Dear colleague,

Under the premises below, the shape of the ion energy distribution at your cathode is fixed by one number, the sheath thickness measured in mean free paths.

Premises

The sheath is planar and steady, with its edge at x = 0 and the cathode at x = L. I prescribe the potential drop from the edge as V₀(x/L)², so the field rises linearly to 2V₀/L at the cathode. Ions of charge e and mass M enter with an energy that I take to zero, and there is no ionization or recombination in the sheath.

The one collision process is symmetric charge exchange with a constant cross section σ: the ion flies on as a fast atom and leaves a new ion at rest. The gas is uniform and ideal, at pressure p and temperature T, so the mean free path is λ = kT/(pσ), with k Boltzmann's constant. Since each ion starts from rest and follows the field, it arrives at normal incidence. My distributions count arriving ions, that is flux, and are normalized to one.

Dimensional analysis

The impact energy E and the parameters eV₀, L, λ and M are five quantities with three independent dimensions. They form two groups:

u = E/(eV₀),   a = L/λ = pσL/(kT).

The mass enters neither group; it sets the impact speed √(2E/M). At fixed a the voltage stretches the energy axis without changing the shape, so it has no separate small or large regime. Pressure, thickness, cross section and temperature act through a. That leaves the limits of a and of u to examine.

The distribution

Let s be the length of the last free flight divided by L. An ion born at x = L(1 − s) arrives with

u = 1 − (1 − s)² = 2s − s²,   so that   s = 1 − √(1 − u).

Because λ is independent of speed, collisions form a Poisson process along x. The chance of none in the final stretch sL is exp(−as). The fraction of ions with reduced energy at least u is therefore

P(u) = exp[−a(1 − √(1 − u))],   0 ≤ u ≤ 1.   (1)

The continuum is −dP/du. The remainder P(1) = exp(−a) consists of ions that never collided and forms a line at the full energy:

f(u) = (a/2)(1 − u)^(−1/2) exp[−a(1 − √(1 − u))] + exp(−a) δ(u − 1).   (2)

The delta function counts with its full weight. Integration by parts gives the moments as ⟨uⁿ⟩ = ∫₀¹ n uⁿ⁻¹ 2(1 − s) exp(−as) ds, whence

⟨u⟩ = 2/a − 2[1 − exp(−a)]/a²,   (3)

⟨u²⟩ = 8/a² − 24/a³ + 24/a⁴ + 4 exp(−a)(1/a² − 6/a⁴).   (4)

I write Δ for the rms width, Δ² = ⟨u²⟩ − ⟨u⟩². The field does work eV₀ on each charge that crosses, so by energy conservation the fraction 1 − ⟨u⟩ is handed to fast atoms.

Thin sheath, a ≪ 1

The line carries 1 − a + a²/2 − … of the flux. Expanding the continuum of (2) gives

f ≈ (a/2)(1 − u)^(−1/2) [1 − a(1 − √(1 − u))].

The leading term describes one collision placed uniformly in the sheath. It piles up near u = 1 because the potential is flat near the edge, where many birthplaces yield nearly the same energy. From (3) and (4),

⟨u⟩ = 1 − a/3 + a²/12 − …,   Δ² = a/5 − 13a²/90 + ….

At fixed V₀, L and T, the mean energy thus falls linearly with pressure, while the width grows as √p.

Thick sheath, a ≫ 1

The last flight is now short, s ~ 1/a, and the natural energy is the work of the cathode field over one mean free path:

ε = 2eV₀λ/L = 2eV₀/a.

Put w = E/ε = au/2. At fixed w, as = w + w²/(2a) + …, and the distribution per unit w becomes

g(w) = exp(−w) [1 + (w − w²/2)/a + …].   (5)

In the limit it is an exponential in which V₀ and L appear through the cathode field alone. Dropping the terms in exp(−a) from (3) and (4), I find

⟨E⟩ = ε(1 − 1/a),   Δ/⟨u⟩ = 1 − 1/a + ….

The mean lies below ε because the field along the last flight is weaker than at the cathode. Its leading scaling is ⟨E⟩ ≈ 2eV₀kT/(pσL).

The local exponent γ = d ln⟨u⟩/d ln a joins the two regimes. From (3),

γ = a[1 − exp(−a)]/[a − 1 + exp(−a)] − 2,

which is −a/3 + a²/18 for small a and −1 + 1/a for large a, to the orders shown.

The ends of the energy axis

At any fixed a the continuum behaves as

f = (a/2)[1 + (1 − a)u/2 + …]   for u → 0,

f = (a/2) exp(−a) [(1 − u)^(−1/2) + a + …]   for u → 1.

It starts from a finite value and ends in an integrable divergence. Its logarithmic slope is

d ln f/du = [1 − a√(1 − u)]/[2(1 − u)].

For a < 1 it rises throughout. For a > 1 it first falls and then passes through a minimum at u* = 1 − 1/a², the energy of an ion born one mean free path inside the edge. By (1), the upturn beyond u* and the line together hold the fraction exp(1 − a).

The continuum f(u) of (2) is plotted on a logarithmic scale for a = 1/5, 1, 3 and 10, without the line at u = 1. It rises throughout for a = 1/5, starts flat for a = 1, and passes through a minimum at u* = 8/9 for a = 3. For a = 10 it stays close to the thick-sheath exponential (a/2) exp(−au/2) at low energy, falls below it at high energy, and turns up only just short of the full energy.

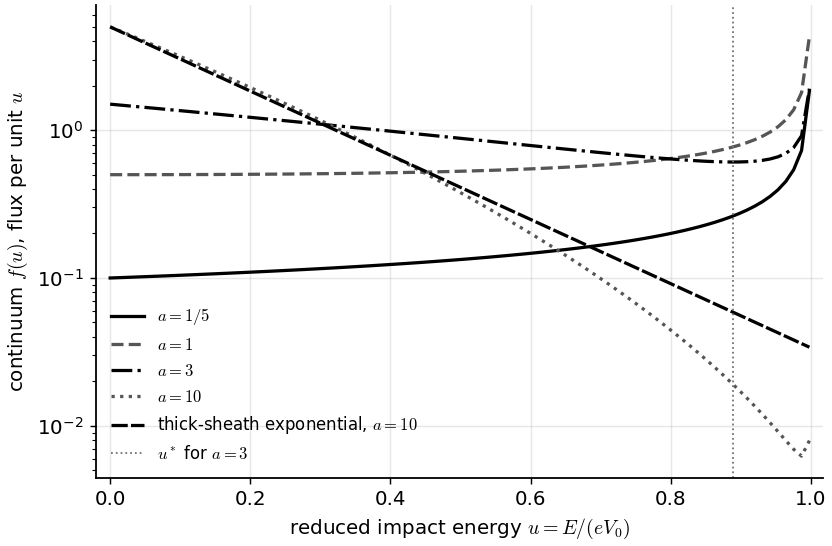

The thick-sheath exponential has its own crossover in energy. Since w = as − as²/2, equation (1) can be written P = exp(−w) exp(−as²/2). For a > 2 the second factor falls to exp(−1) at s = √(2/a), that is at

w = √(2a) − 1,   where P = exp(−√(2a)).   (6)

Above this energy the simple exponential overstates the surviving fraction by more than a factor exp(1).

Crossovers in a

Four values mark the passage from thin to thick. The line holds half the flux at a = ln 2. The minimum appears at a = 1. The width, which vanishes in both limits, peaks at a = 1.68, with Δ = 0.334, as found numerically from (3) and (4). The mean energy drops to eV₀/2 at a = 2.56, the root of ⟨u⟩ = 1/2; beyond it the fast atoms receive more energy than the ions deliver.

Numbers for Ne⁺ in neon

Take your pressure of 100 mTorr and M = 20 amu. For a model dc cathode sheath I assume T = 300 K, σ = 3 × 10⁻¹⁵ cm², L = 2 cm and V₀ = 400 V. The results that follow belong to this model.

The mean free path is 1.04 mm and a = 19.3, above all four crossovers. The energy scale is ε = 41.4 eV. The mean from (3) is 39.3 eV, which ε exceeds by 5.5 percent, and an ion of that energy moves at 1.95 × 10⁴ m/s. The rms width is 37.2 eV, and the median, at s = (ln 2)/a, is 28.2 eV. Fast atoms receive 90.2 percent of the work done by the field. The exponent is γ = −0.945.

The crossover (6) lies at 216 eV, and a fraction 0.0020 of the ions arrives above it. The minimum sits 1.07 eV below the full energy, and the line holds a fraction 4.1 × 10⁻⁹.

With V₀, L, T and σ held fixed, the four crossovers fall at 3.59, 5.18, 8.71 and 13.2 mTorr, in the order given above. A pressure scan under the same conditions reads:

1 mTorr: a = 0.193, line fraction 0.82, mean 375 eV, width 73.4 eV.

10 mTorr: a = 1.93, line fraction 0.14, mean 231 eV, width 133 eV.

300 mTorr: a = 57.9, line fraction 6.9 × 10⁻²⁶, mean 13.6 eV, width 13.3 eV.

Extracting a from your spectra

If you estimate a from the leading thick-sheath law as 2eV₀/⟨E⟩, equation (3) shows that you obtain

a²/[a − 1 + exp(−a)] = a + 1 + 1/a + …,

which here is 20.4 instead of 19.3. You avoid this bias by plotting ln P against 1 − √(1 − u): by (1), the plot is a straight line through the origin with slope −a, in the thin and the thick sheath alike.